\section*{Site competition and blocking of point defects}

\textbf{Student:} In the dilute limit the defect fraction is a Boltzmann factor. What replaces it when several species want the same sites?

\textbf{Lecturer:} First the conventions. A sublattice has $N$ equivalent sites, and $x_i$ is the fraction of them holding species $i$, with total $X=\sum_i x_i$. Let $G_i^0$ be the free energy of putting one defect $i$ on a named site in a named internal state, before any reservoir term. There are $g_i$ such states of equal free energy. The reservoir supplies the defect at chemical potential $\mu_i$, so the net cost and the statistical weight are
\begin{equation}
G_i=G_i^0-\mu_i,\qquad w_i=g_i\,e^{-G_i/kT},\qquad W=\sum_j w_j .
\label{eq:weights}
\end{equation}
I take $G_i^0$ to be independent of composition. For now a site holds at most one defect, and different sites do not influence each other.

\textbf{Student:} Then each site can be treated alone?

\textbf{Lecturer:} Yes, because the grand partition function factorises into $N$ equal factors. One site is either empty, with weight 1, or holds one of the species:
\begin{equation}
\Xi_1=1+\sum_j g_j e^{-G_j/kT}=1+W .
\end{equation}
The mean number of defects $i$ on the site is $kT\,\partial\ln\Xi_1/\partial\mu_i$. Since $\partial w_i/\partial\mu_i=w_i/kT$,
\begin{equation}
x_i=\frac{g_i e^{-G_i/kT}}{1+\sum_j g_j e^{-G_j/kT}} .
\label{eq:competition}
\end{equation}

\textbf{Student:} Why should species 2 appear in the fraction of species 1 if they do not interact?

\textbf{Lecturer:} They share the empty sites. Summing (\ref{eq:competition}) gives $X=W/(1+W)$, so $1-X=1/(1+W)$ and $x_i=w_i(1-X)$. Solving for the chemical potential,
\begin{equation}
\mu_i=G_i^0+kT\ln\frac{x_i}{g_i(1-X)} .
\label{eq:munoblock}
\end{equation}
The factor $1-X$ is the probability that the site is empty.

\textbf{Student:} Now let a defect also forbid its neighbours. The sites no longer factorise, so your argument collapses.

\textbf{Lecturer:} The factorisation goes, but the counting of empty places survives. The new premises are these. Every site has $z$ other sites that must be empty when it is occupied. The relation is mutual and the same for all species. The sites remain equivalent by symmetry, and there is no other interaction. An allowed configuration therefore has a probability proportional to the product of the $w_i$ of its defects.

Choose a site $s$ and consider all allowed configurations with species $i$ on it. Remove that defect. What remains is a configuration in which $s$ and its $z$ neighbours are all empty. Conversely, every configuration with those $z+1$ sites empty accepts a defect $i$ on $s$. The two sets match one to one, and their weights differ by the factor $w_i$. With $P_0$ the probability that all $z+1$ sites are empty,
\begin{equation}
x_i=w_iP_0,\qquad X=WP_0 .
\label{eq:insertion}
\end{equation}

\textbf{Student:} So $P_0=1-(z+1)X$, since any of $z+1$ sites could be occupied?

\textbf{Lecturer:} That is the first-order answer. It counts twice the cases in which two of the neighbours are occupied together, so we must bound them. Let $n$ be the number of occupied sites among the $z+1$. The quantity that equals 1 for $n\ge1$ and 0 for $n=0$ lies between $n-n(n-1)/2$ and $n$, for every whole number $n\ge0$. Averaging gives
\begin{equation}
(z+1)X-S\le 1-P_0\le (z+1)X ,
\label{eq:bracket}
\end{equation}
where $S$ is the mean number of occupied pairs among these sites.

\textbf{Student:} And how do you know that $S$ is second order? Blocking might correlate the neighbours strongly.

\textbf{Lecturer:} Use the removal argument again. A pair containing $s$ cannot be occupied, because $s$ blocks the others. That leaves at most $z(z-1)/2$ pairs. If such a pair can hold species $i$ and $j$, removing both defects shows that the probability is $w_iw_j$ times another probability, hence at most $w_iw_j$. Summing over species, each pair contributes at most $W^2$:
\begin{equation}
0\le S\le \frac{z(z-1)}{2}\,W^2 .
\end{equation}
For $(z+1)X<1$, equations (\ref{eq:insertion}) and (\ref{eq:bracket}) also give
\begin{equation}
W=\frac{X}{P_0}\le\frac{X}{1-(z+1)X} .
\label{eq:Wbound}
\end{equation}
At fixed $z$, therefore, $S=O(X^2)$, with a constant that does not contain $N$. It follows that
\begin{equation}
P_0=1-(z+1)X+O(X^2),\qquad -\ln P_0=(z+1)X+O(X^2).
\end{equation}
Now take the logarithm of $x_i=w_iP_0$ and insert (\ref{eq:weights}):
\begin{equation}
\mu_i=G_i^0+kT\left[\ln\frac{x_i}{g_i}+(z+1)X+O(X^2)\right].
\label{eq:general}
\end{equation}
For one species with $g=1$ this becomes
\begin{equation}
\mu=G^0+kT\left[\ln x+(z+1)x+O(x^2)\right].
\label{eq:result}
\end{equation}
Setting $z=0$ in (\ref{eq:general}) reproduces the expansion of (\ref{eq:munoblock}).

\textbf{Student:} I still expect a factor of one half. A blocked pair belongs to two defects.

\textbf{Lecturer:} The half sits in the free energy. For large $N$, $\mu$ is the derivative with respect to $x$ of the free energy per site, $f(x)$. Integrating (\ref{eq:result}) from zero,
\begin{equation}
f(x)-f(0)=G^0x+kT\left[x\ln x-x+\frac{z+1}{2}x^2+O(x^3)\right].
\end{equation}
Differentiating the quadratic term removes the half.

\textbf{Student:} Give me a case that I can count by hand.

\textbf{Lecturer:} Take five sites on a ring, one species, and blocking of the two adjacent sites, so $z=2$. There is one empty configuration, five with one defect, and five with two defects that are not adjacent. With $w$ the weight of one defect,
\begin{equation}
\Xi=1+5w+5w^2,\qquad
x=\frac{w}{5}\frac{d\ln\Xi}{dw}=\frac{w(1+2w)}{1+5w+5w^2} .
\end{equation}
If a site and its two neighbours are empty, the two remaining sites are adjacent and contribute $1+2w$. So $P_0=(1+2w)/\Xi$, and $x=wP_0$ as claimed. For small $w$, $-\ln P_0=3w+O(w^2)=3x+O(x^2)$, which is $(z+1)x$.

\textbf{Student:} Then put hydrogen into niobium. What is $z$ there?

\textbf{Lecturer:} Take a niobium wiring film on a chip. Niobium is listed as bcc in the values compiled by Blaschke. Let $a$ be the cube edge, and measure coordinates in units of $a/4$, with metal atoms at $(0,0,0)$ and $(2,2,2)$ and their cubic repeats. A tetrahedral site has one odd coordinate and two even ones, of which exactly one is a multiple of 4. This gives 12 sites in a cube with 2 atoms, or 6 sites per atom.

The model places all the hydrogen on these sites as one species with $g=1$. I assume that each hydrogen blocks all other tetrahedral sites up to and including the distance $a/2$. From the site $(2,1,0)$ the blocked sites lie at
\begin{equation}
(\pm1,1,0),\quad (0,-1,\pm1),\quad (0,\pm2,0),
\end{equation}
so the assumed blocking number is $z=6$.

\textbf{Student:} And the occupancy is the hydrogen-to-metal ratio?

\textbf{Lecturer:} It is that ratio divided by 6. Let the film contain 0.06 hydrogen atoms per niobium atom at 400 K. Then $x=0.0100$ and $kT=34.5$ meV. The linear term of (\ref{eq:result}) is
\begin{equation}
kT(z+1)x=2.41\ \mathrm{meV},
\end{equation}
whereas site competition without blocking gives $kT\,x=0.345$ meV at the same order. Including the logarithm,
\begin{equation}
\mu-G^0\simeq kT\left[\ln x+(z+1)x\right]=-156.3\ \mathrm{meV}.
\end{equation}

\textbf{Student:} You dropped the $O(x^2)$ terms. How much could they matter here?

\textbf{Lecturer:} The bounds answer that. From (\ref{eq:bracket}) to (\ref{eq:Wbound}), the full term $-kT\ln P_0$ lies between 2.44 and 2.50 meV. The linear term is therefore too small, by at most 0.089 meV.

The bounding of $-kT\ln P_0$ is repeated in the figure for other hydrogen contents, at 400 K and with $z=6$, together with the linear term and the term $kT\,x$ for competition without blocking. The two bounds lie close together at the content of the film and separate as more hydrogen is added, while the term without blocking rises much more slowly.

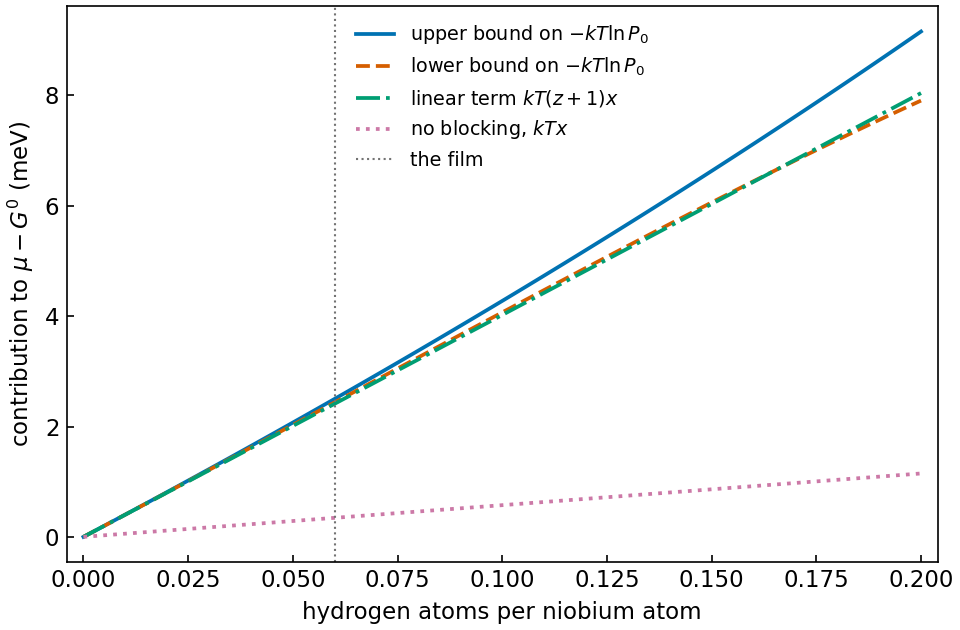

\textbf{Student:} What would I get wrong by using the first formula and forgetting the blocking?

\textbf{Lecturer:} Keep the linear-order $\mu$ just found and put it into (\ref{eq:competition}). With $w=x\,e^{(z+1)x}$, that formula predicts
\begin{equation}
6\,\frac{w}{1+w}=0.0637
\end{equation}
hydrogen atoms per niobium atom, instead of 0.06. In this model, ignoring the blocked neighbours overestimates the hydrogen content at a given chemical potential.